\section*{Appendix: Eigenvalue calibration of a Mueller polarimeter}

\subsection*{Premises and conventions}

A Mueller polarimeter sends four polarisation states through a sample and analyses each of them in four ways. At a fixed wavelength, the Stokes vectors of the incident states are the columns of a real $4\times4$ matrix $W$. The four row vectors that turn an emerging Stokes vector into a signal are the rows of a real $4\times4$ matrix $A$. Without a sample, and with a sample of Mueller matrix $M$, the sixteen signals form the matrices
\begin{equation}
B_0=AW,\qquad B=AMW. \label{eq:signals}
\end{equation}
We assume that detection is linear and free of offset, that $A$ and $W$ are invertible, and that neither changes when a sample is inserted. Calibration means finding $A$ and $W$ from such signals.

The field is the real part of $\mathbf E\,e^{i\omega t'}$, where $t'$ is time and $\mathbf E=(E_x,E_y)^{\mathsf T}$. With a bar for the time average, the Stokes vector is
\begin{equation}
S=U\,\overline{\mathbf E\otimes\mathbf E^*},\qquad
U=\begin{pmatrix}1&0&0&1\\1&0&0&-1\\0&1&1&0\\0&i&-i&0\end{pmatrix}, \label{eq:stokes}
\end{equation}
where $\mathbf E\otimes\mathbf E^*=(E_xE_x^*,E_xE_y^*,E_yE_x^*,E_yE_y^*)^{\mathsf T}$. Stokes and Mueller indices run from 0 to 3, and $I$ is the $4\times4$ unit matrix. Real matrices have the inner product $\operatorname{tr}(X^{\mathsf T}Y)$ and the associated Frobenius norm $\|X\|$.

A dichroic retarder multiplies the field components along two perpendicular axes by amplitudes $a$ and $b$. Up to a common phase we write
\begin{equation}
a=\sqrt{2t}\,\sin\psi\;e^{i\Delta},\qquad b=\sqrt{2t}\,\cos\psi,\qquad g=|ab|=t\sin2\psi. \label{eq:ab}
\end{equation}
Here $t>0$ is the transmittance for unpolarised light and $-\pi<\Delta\le\pi$ is the retardance. The axes are labelled so that $|a|\ge|b|$, which means $\pi/4\le\psi\le\pi/2$. The azimuth $\theta$ is the angle of the first axis, counted from $x$ towards $y$.

\subsection*{Problem 1. The spectrum of a dichroic retarder}

Find the Mueller matrix of a dichroic retarder and its eigenvalues at any azimuth.

\paragraph{Solution.} A Jones matrix $J$ maps $\mathbf E\otimes\mathbf E^*$ to $(J\otimes J^*)(\mathbf E\otimes\mathbf E^*)$, so Eq.~\eqref{eq:stokes} gives
\begin{equation}
M=U\,(J\otimes J^*)\,U^{-1}. \label{eq:jones}
\end{equation}
At $\theta=0$ we have $J=\operatorname{diag}(a,b)$ and $J\otimes J^*=\operatorname{diag}(|a|^2,ab^*,a^*b,|b|^2)$. Multiplying out,
\begin{equation}
M(0)=\begin{pmatrix}t&-t\cos2\psi&0&0\\-t\cos2\psi&t&0&0\\0&0&g\cos\Delta&g\sin\Delta\\0&0&-g\sin\Delta&g\cos\Delta\end{pmatrix}. \label{eq:M0}
\end{equation}
Since Eq.~\eqref{eq:jones} is a similarity transformation, the eigenvalues of $M(0)$ are the diagonal entries of $J\otimes J^*$:
\begin{equation}
2t\sin^2\psi,\qquad 2t\cos^2\psi,\qquad t\sin2\psi\;e^{\pm i\Delta}. \label{eq:spectrum}
\end{equation}
Turning the element to the azimuth $\theta$ gives
\begin{equation}
J(\theta)=\begin{pmatrix}a\cos^2\theta+b\sin^2\theta&(a-b)\sin\theta\cos\theta\\(a-b)\sin\theta\cos\theta&a\sin^2\theta+b\cos^2\theta\end{pmatrix}, \label{eq:Jtheta}
\end{equation}
and Eq.~\eqref{eq:jones} becomes
\begin{equation}
M(\theta)=Q(\theta)M(0)Q(\theta)^{\mathsf T},\qquad
Q(\theta)=\begin{pmatrix}1&0&0&0\\0&\cos2\theta&-\sin2\theta&0\\0&\sin2\theta&\cos2\theta&0\\0&0&0&1\end{pmatrix}. \label{eq:Mtheta}
\end{equation}
Because $Q^{\mathsf T}=Q^{-1}$, the eigenvalues \eqref{eq:spectrum} hold at every azimuth.

\subsection*{Problem 2. The eigenvalue theorem}

Show that $C=B_0^{-1}B$ has the eigenvalues of $M$ for any invertible $A$ and $W$. For a dichroic retarder, express $t$, $\psi$ and $\cos\Delta$ through $C$.

\paragraph{Solution.} By Eq.~\eqref{eq:signals} the analyser cancels:
\begin{equation}
C=W^{-1}A^{-1}AMW=W^{-1}MW. \label{eq:similar}
\end{equation}
Hence $\det(\lambda I-C)=\det(\lambda I-M)$, and the two matrices have the same eigenvalues with the same multiplicities. This step makes no assumption about the form of $M$.

For a dichroic retarder, the first two eigenvalues in Eq.~\eqref{eq:spectrum} have the product $g^2$, and so have the last two. Therefore
\begin{equation}
\det(\lambda I-C)=(\lambda^2-2t\lambda+g^2)(\lambda^2-2g\lambda\cos\Delta+g^2).
\end{equation}
It follows that $\det C=g^4$, $\operatorname{tr}C=2t+2g\cos\Delta$ and $\operatorname{tr}C^2=4t^2+4g^2\cos^2\Delta-4g^2$. These combine to
\begin{equation}
2\operatorname{tr}C^2-(\operatorname{tr}C)^2+8g^2=(2t-2g\cos\Delta)^2.
\end{equation}
Since $t\ge g$, the quantity $2t-2g\cos\Delta$ is the non-negative square root, and
\begin{equation}
\begin{aligned}
g&=(\det C)^{1/4},&
t&=\tfrac14\Bigl[\operatorname{tr}C+\sqrt{2\operatorname{tr}C^2-(\operatorname{tr}C)^2+8g^2}\,\Bigr],\\
\psi&=\frac\pi2-\frac12\arcsin\frac gt,&
\cos\Delta&=\frac{\operatorname{tr}C-2t}{2g}.
\end{aligned} \label{eq:recover}
\end{equation}
The last formula requires $g>0$; for $g=0$ the retardance drops out of Eq.~\eqref{eq:M0}. The uncalibrated instrument thus measures $t$, $\psi$ and $|\Delta|$ of its own calibration samples. The spectrum contains neither the azimuth nor the sign of $\Delta$.

\subsection*{Problem 3. Azimuths and signs}

Several dichroic retarders, labelled $k=1,2,\dots$, give the matrices $C_k=B_0^{-1}B_k$. Show that the signals cannot fix the origin of the azimuth, its sense, or the common sign of the retardances. Then find the azimuth of sample $k$ relative to sample 1.

\paragraph{Solution.} For any invertible $Z$, the replacements
\begin{equation}
W\to ZW,\qquad A\to AZ^{-1},\qquad M_k\to ZM_kZ^{-1} \label{eq:gauge}
\end{equation}
leave all signals unchanged. By Eqs.~\eqref{eq:M0} and \eqref{eq:Mtheta}, the choice $Z=Q(\theta_0)$ adds $\theta_0$ to every azimuth, $Z=\operatorname{diag}(1,1,-1,-1)$ reverses every azimuth, and $Z=\operatorname{diag}(1,1,1,-1)$ reverses every retardance. Each choice maps dichroic retarders to dichroic retarders, so these three items have to be supplied separately. We let sample 1 define the $x$ axis, $\theta_1=0$, and take the sign of each $\Delta_k$ and a rough reading of each $\theta_k$ as known. Equations~\eqref{eq:recover} and \eqref{eq:ab} then give $a_k$ and $b_k$.

The same $W$ appears in Eq.~\eqref{eq:similar} for every sample, so $C_1C_k=W^{-1}M_1M_kW$. Using Eq.~\eqref{eq:jones} and $\operatorname{tr}(J\otimes J^*)=|\operatorname{tr}J|^2$, and inserting Eq.~\eqref{eq:Jtheta}, we obtain
\begin{equation}
\operatorname{tr}(C_1C_k)=|\operatorname{tr}(J_1J_k)|^2=|\alpha-\beta\sin^2\theta_k|^2,
\end{equation}
with $\alpha=a_1a_k+b_1b_k$ and $\beta=(a_1-b_1)(a_k-b_k)$. For $\beta\ne0$ this is a quadratic equation in $\sin^2\theta_k$, with the roots
\begin{equation}
\sin^2\theta_k=\operatorname{Re}\frac\alpha\beta\pm\sqrt{\frac{\operatorname{tr}(C_1C_k)}{|\beta|^2}-\Bigl(\operatorname{Im}\frac\alpha\beta\Bigr)^2}. \label{eq:azimuth}
\end{equation}
A root outside the interval from 0 to 1 is rejected. We require the rough reading to be good enough to select among the remaining angles, including their sign. Every $M_k$ is then known.

\subsection*{Problem 4. The linear equation for the generator}

Show that $W$ solves the linear equations
\begin{equation}
M_kX=XC_k\qquad(k=1,2,\dots) \label{eq:linear}
\end{equation}
for an unknown real matrix $X$, and that one sample does not determine it. Prove that two samples determine $W$ up to a factor if
\begin{equation}
\frac\pi4<\psi_1<\frac\pi2,\qquad \sin\Delta_1\ne0,\qquad a_2\ne\pm b_2,\qquad \sin2\theta_2\ne0. \label{eq:conditions}
\end{equation}

\paragraph{Solution.} Multiplying Eq.~\eqref{eq:similar} from the left by $W$ gives $M_kW=WC_k$. Any $X$ can be written as $ZW$, and then
\begin{equation}
M_kX-XC_k=(M_kZ-ZM_k)\,W. \label{eq:commutator}
\end{equation}
The solutions are therefore the matrices $ZW$ for which $Z$ commutes with every $M_k$.

A single $M_k$ is diagonalisable by Problem 1 and commutes with all matrices that are diagonal in its eigenbasis. These form a complex space of dimension four. The commutation equations have real coefficients, so their real solutions also span at least four dimensions, and one sample leaves $W$ undetermined.

For two samples put $Y=U^{-1}ZU$ and $N_k=J_k\otimes J_k^*$. The first two conditions in Eq.~\eqref{eq:conditions} give the diagonal matrix $N_1$ two different real entries and a non-real conjugate pair. All four entries are distinct, so a matrix $Y$ that commutes with $N_1$ is diagonal, with entries $y_0,\dots,y_3$. Commutation with $N_2$ then reads
\begin{equation}
(y_m-y_n)\,(N_2)_{mn}=0\qquad\text{for all }m,n.
\end{equation}
By Eq.~\eqref{eq:Jtheta}, the off-diagonal entries of $J_2$ are nonzero because $a_2\ne b_2$ and $\sin2\theta_2\ne0$. At least one diagonal entry is nonzero because $\operatorname{tr}J_2=a_2+b_2\ne0$. One row of $J_2$ thus contains no zero, and the same is true of its Kronecker product with its own conjugate, which is a row of $N_2$. All $y_m$ are consequently equal, $Z$ is a multiple of $I$, and $X=cW$.

With any such solution for which $c\ne0$, the analyser and the Mueller matrix of an arbitrary further sample follow from
\begin{equation}
B_0X^{-1}=A/c,\qquad M=X\,B_0^{-1}B\,X^{-1}. \label{eq:measure}
\end{equation}
The factor $c$ cancels from $M$, so the calibration is complete.

\subsection*{Problem 5. Solution from imperfect data}

Turn Eq.~\eqref{eq:linear} into a symmetric eigenvalue problem, and bound the error in $W$ when the $M_k$ and $C_k$ contain errors.

\paragraph{Solution.} Arrange the rows of $X$, one after another, in a column $\mathbf x$ of sixteen entries. The same arrangement of $M_kX-XC_k$ is $H_k\mathbf x$, where $H_k=M_k\otimes I-I\otimes C_k^{\mathsf T}$. The summed squared residual is
\begin{equation}
q(X)=\sum_k\|M_kX-XC_k\|^2=\mathbf x^{\mathsf T}K\mathbf x,\qquad K=\sum_kH_k^{\mathsf T}H_k. \label{eq:K}
\end{equation}
The matrix $K$ is symmetric and positive semidefinite, with eigenvalues $\kappa_1\le\kappa_2\le\dots\le\kappa_{16}$. Since $q(W)=0$, we have $\kappa_1=0$, and the entries of $W$ form a corresponding eigenvector. Uniqueness up to a factor is equivalent to $\kappa_2>0$.

Now replace $M_k$ by $M_k+D_k$ and $C_k$ by $C_k+F_k$, and define
\begin{equation}
\eta^2=\sum_k\bigl(\|D_k\|+\|F_k\|\bigr)^2.
\end{equation}
Let $\tilde q$ be the perturbed form and $\hat X$ its minimiser at unit norm, which is an eigenvector of the perturbed $K$ for its lowest eigenvalue. For $\|X\|=1$ the residual of sample $k$ changes by $D_kX-XF_k$, whose norm is at most $\|D_k\|+\|F_k\|$. By the triangle inequality $\sqrt{\tilde q}$ and $\sqrt q$ differ by at most $\eta$, so
\begin{equation}
\sqrt{q(\hat X)}\le\sqrt{\tilde q(\hat X)}+\eta\le\sqrt{\tilde q(W/\|W\|)}+\eta\le2\eta.
\end{equation}
Let $\varphi$ be the angle between the lines spanned by $\hat X$ and $W$. The part of $\hat X$ orthogonal to $W$ has the norm $\sin\varphi$, which implies $q(\hat X)\ge\kappa_2\sin^2\varphi$. For $\kappa_2>0$ we conclude that
\begin{equation}
\sin\varphi\le\frac{2\eta}{\sqrt{\kappa_2}}. \label{eq:error}
\end{equation}

\subsection*{Problem 6. A wire grid as calibration sample}

Model a wire-grid polariser as a dichroic retarder whose first axis lies across the wires, with transmittance $T=|a|^2$, leak $\varepsilon=|b/a|^2<1$ and retardance $\Delta$. Find its eigenvalues. Decide when $n$ exposures of this grid at different azimuths can calibrate the instrument, and give an upper bound on $\kappa_2$.

\paragraph{Solution.} Here $t=T(1+\varepsilon)/2$, $\cot\psi=\sqrt\varepsilon$ and $g=T\sqrt\varepsilon$, and the eigenvalues \eqref{eq:spectrum} become
\begin{equation}
T,\qquad \varepsilon T,\qquad T\sqrt\varepsilon\;e^{\pm i\Delta}. \label{eq:grid}
\end{equation}
If $\varepsilon>0$ and $\sin\Delta\ne0$, the first two conditions in Eq.~\eqref{eq:conditions} hold, and the third follows from $|a|>|b|$. Two exposures at a relative azimuth with $\sin2\theta_2\ne0$ then suffice.

To bound $\kappa_2$, introduce the projector $\Pi=\operatorname{diag}(0,0,0,1)$ and the fraction $\mu=\|\Pi W\|^2/\|W\|^2$. An invertible $W$ has no vanishing row, so $0<\mu<1$. The trial matrix $X=(\Pi-\mu I)W$ is orthogonal to $W$ and has $\|X\|^2=\mu(1-\mu)\|W\|^2$. By Eq.~\eqref{eq:commutator} its residual for sample $k$ is $(M_k\Pi-\Pi M_k)W$. At zero azimuth, Eq.~\eqref{eq:M0} gives
\begin{equation}
M\Pi-\Pi M=g\sin\Delta\begin{pmatrix}0&0&0&0\\0&0&0&0\\0&0&0&1\\0&0&1&0\end{pmatrix}. \label{eq:Pi}
\end{equation}
This matrix multiplies the length of a vector by at most $g|\sin\Delta|$. The same holds at any azimuth, because $Q$ is orthogonal and commutes with $\Pi$. Thus $q(X)\le ng^2\sin^2\Delta\,\|W\|^2$. By the Rayleigh principle, $\kappa_2$ is the minimum of $q(X)/\|X\|^2$ over the matrices orthogonal to $W$, and so
\begin{equation}
\kappa_2\le\frac{nT^2\varepsilon\sin^2\Delta}{\mu(1-\mu)}. \label{eq:gap}
\end{equation}
At fixed $W$, $T$, $n$ and $\eta$, the error bound \eqref{eq:error} therefore grows at least as fast as $\varepsilon^{-1/2}$ when the leak tends to zero. If $\varepsilon=0$ or $\sin\Delta=0$, the commutator \eqref{eq:Pi} vanishes and $\operatorname{diag}(1,1,1,z)\,W$ solves Eq.~\eqref{eq:linear} for every $z$. No number of exposures of such a grid fixes the scale of the last row of $W$, which holds the circular components of the incident states. A set of dichroic retarders must contain a sample with $g\sin\Delta\ne0$ to fix that scale.

\subsection*{Problem 7. An infrared polarimeter with wire grids}

All instrument and sample parameters in this problem are assumed values of a model that works in transmission at one infrared wavelength. In the generator, unpolarised light passes a wire grid with first axis along $x$ and leak $\varepsilon_G=0.02$. It then passes a lossless retarder of retardance $\delta_G=130^\circ$, set in turn to the azimuths $\gamma=+15^\circ$, $-15^\circ$, $+50^\circ$ and $-50^\circ$. The analyser consists of a lossless retarder with $\delta_A=120^\circ$ at the same four azimuths, a grid with first axis along $x$ and leak $\varepsilon_A=0.03$, and a detector insensitive to polarisation.

Samples 1 and 2 are a third grid, with $T=0.8$, $\varepsilon=0.01$ and $\Delta=60^\circ$, at the azimuths $0$ and $47^\circ$. Sample 3 is a dichroic plate with $t=0.7$, $\psi=50^\circ$ and $\Delta=80^\circ$ at the azimuth $22^\circ$.

(a) Generate the signals. (b) Calibrate the instrument from them, knowing that the retardances of the samples are positive and that $\theta_2$ and $\theta_3$ lie within $5^\circ$ of the mount readings $45^\circ$ and $20^\circ$. (c) Compare the error bounds with and without the plate for $\eta=0.001$. (d) Measure a model film with $t=0.6$, $\psi=60^\circ$, $\Delta=40^\circ$ and $\theta=0$, and find the error made by ignoring the leak of the generator grid.

\paragraph{Solution.} (a) The generator grid transmits a Stokes vector proportional to $(1,p_G,0,0)^{\mathsf T}$, with the degree of polarisation $p_G=(1-\varepsilon_G)/(1+\varepsilon_G)$. A lossless retarder has $t=1$ and $\psi=\pi/4$. Absorbing constant factors in the unit of the signal, Eq.~\eqref{eq:Mtheta} gives the columns of $W$ as
\begin{equation}
\begin{pmatrix}1\\p_G(\cos^22\gamma+\cos\delta_G\sin^22\gamma)\\p_G(1-\cos\delta_G)\sin2\gamma\cos2\gamma\\p_G\sin\delta_G\sin2\gamma\end{pmatrix}. \label{eq:column}
\end{equation}
Transposing Eq.~\eqref{eq:Mtheta} reverses the retardance. The rows of $A$ are therefore the transposes of these columns, with $\delta_G$ replaced by $-\delta_A$ and $p_G$ by $p_A=(1-\varepsilon_A)/(1+\varepsilon_A)$. The determinants $\det W=2.70$ and $\det A=-2.40$ are nonzero, and Eq.~\eqref{eq:signals} supplies $B_0$ and the three $B_k$.

(b) Forming $C_k=B_0^{-1}B_k$ and applying Eq.~\eqref{eq:recover} gives the following values.
\begin{center}
\begin{tabular}{ccccccc}
\hline
$k$&$\operatorname{tr}C_k$&$\operatorname{tr}C_k^2$&$g$&$t$&$\psi$&$\Delta$\\
\hline
1&$0.8880$&$0.6337$&$0.0800$&$0.4040$&$84.29^\circ$&$60.00^\circ$\\
2&$0.8880$&$0.6337$&$0.0800$&$0.4040$&$84.29^\circ$&$60.00^\circ$\\
3&$1.6394$&$0.1164$&$0.6894$&$0.7000$&$50.00^\circ$&$80.00^\circ$\\
\hline
\end{tabular}
\end{center}
The first two rows coincide, since the spectrum is independent of azimuth. Their eigenvalues are $0.8000$, $0.0080$ and $0.0400\pm0.0693\,i$, from which Eq.~\eqref{eq:grid} returns the assumed $T$ and $\varepsilon$.

For sample 2, Eq.~\eqref{eq:azimuth} has the roots $0.535$ and $1.612$. The second exceeds one, so $\theta_2=47.0^\circ$. For sample 3 the roots correspond to $22.0^\circ$ and $68.4^\circ$, and the mount reading selects the first.

With the three $M_k$ built from these recovered parameters, the matrix $K$ of Eq.~\eqref{eq:K} has a simple zero eigenvalue. Its eigenvector, scaled to $X_{00}=1$, is
\begin{equation}
X=\begin{pmatrix}
1.000&1.000&1.000&1.000\\
0.566&0.566&-0.570&-0.570\\
0.683&-0.683&-0.270&0.270\\
0.368&-0.368&0.725&-0.725
\end{pmatrix}.
\end{equation}
It reproduces the columns \eqref{eq:column}, and $B_0X^{-1}$ reproduces $A$. The first column has the degree of polarisation $p=(X_{10}^2+X_{20}^2+X_{30}^2)^{1/2}=0.9608$. The leak of the generator grid follows as $(1-p)/(1+p)=0.0200$, although the calibration used no model of the generator.

(c) The two grid exposures alone give $\kappa_2=0.00600$. This is positive, as Problem 6 requires, and below the limit $0.0675$ set by Eq.~\eqref{eq:gap} with $n=2$ and $\mu=0.172$. Including the plate raises $\kappa_2$ to $0.0147$. At the stated $\eta$, Eq.~\eqref{eq:error} guarantees $\sin\varphi\le0.0258$ without the plate and $\sin\varphi\le0.0165$ with it.

With the two grid exposures alone, $\kappa_2$ falls towards zero as the grid becomes a better polariser, whereas with the plate it levels off, because the plate has $g\sin\Delta\ne0$ however small the leak. The plot shows both cases against the leak $\varepsilon$ of the calibration grid, with $T=0.8$, $\Delta=60^\circ$, the azimuths, the plate and the instrument held fixed. The curve for the grid alone stays below the limit of Eq.~\eqref{eq:gap} for $n=2$, which is proportional to $\varepsilon$.

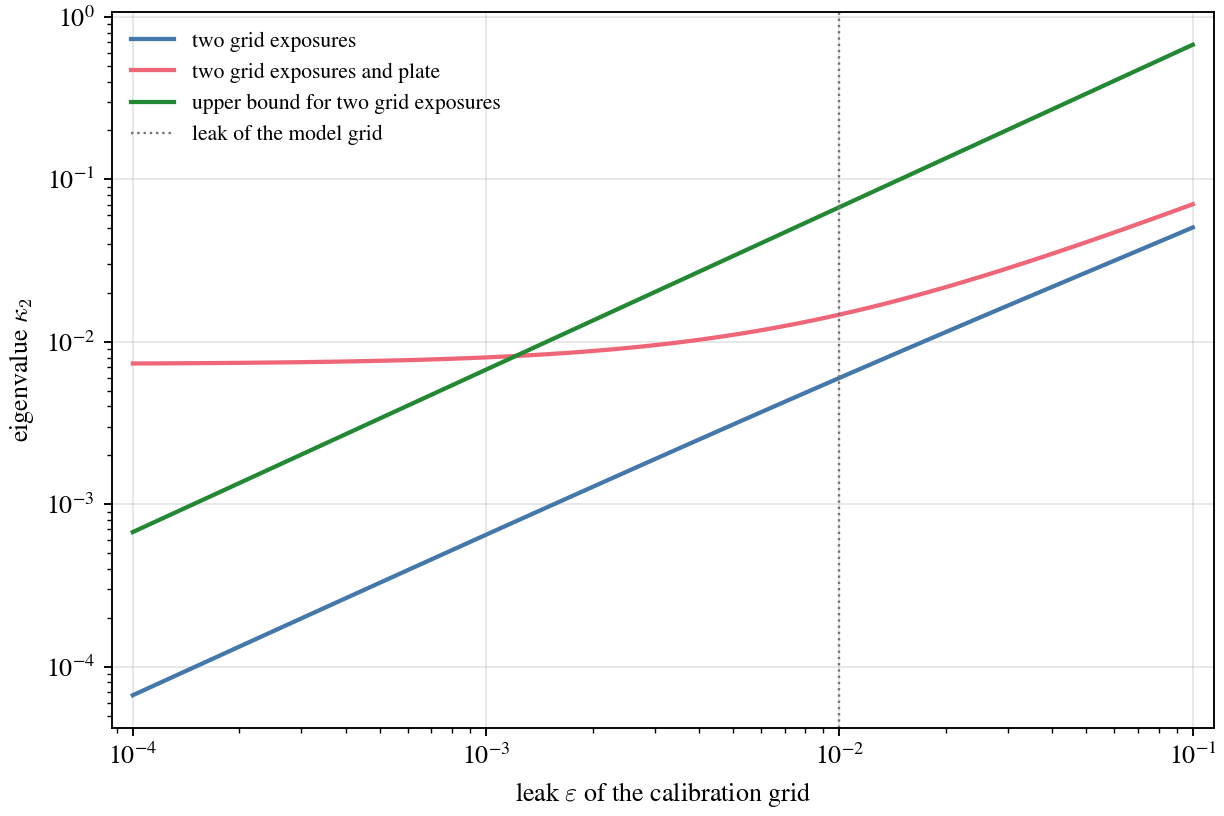

(d) For the film, Eq.~\eqref{eq:measure} yields $M_{00}=0.600$, $M_{01}=M_{10}=0.300$, $M_{22}=0.398$ and $M_{23}=0.334$, in agreement with Eq.~\eqref{eq:M0}. Ignoring the leak means setting $p_G=1$ in Eq.~\eqref{eq:column}, that is, using $X=ZW$ with $Z=\operatorname{diag}(1,1/p_G,1/p_G,1/p_G)$. Equation~\eqref{eq:measure} then returns $ZMZ^{-1}$, in which $M_{01}$ is multiplied by $p_G$ and $M_{10}$ is divided by it. The two equal elements would be reported as $0.288$ and $0.312$. The first is too low by the fraction $2\varepsilon_G/(1+\varepsilon_G)$, or $3.9$ per cent, an error that the eigenvalue calibration of the model instrument removes.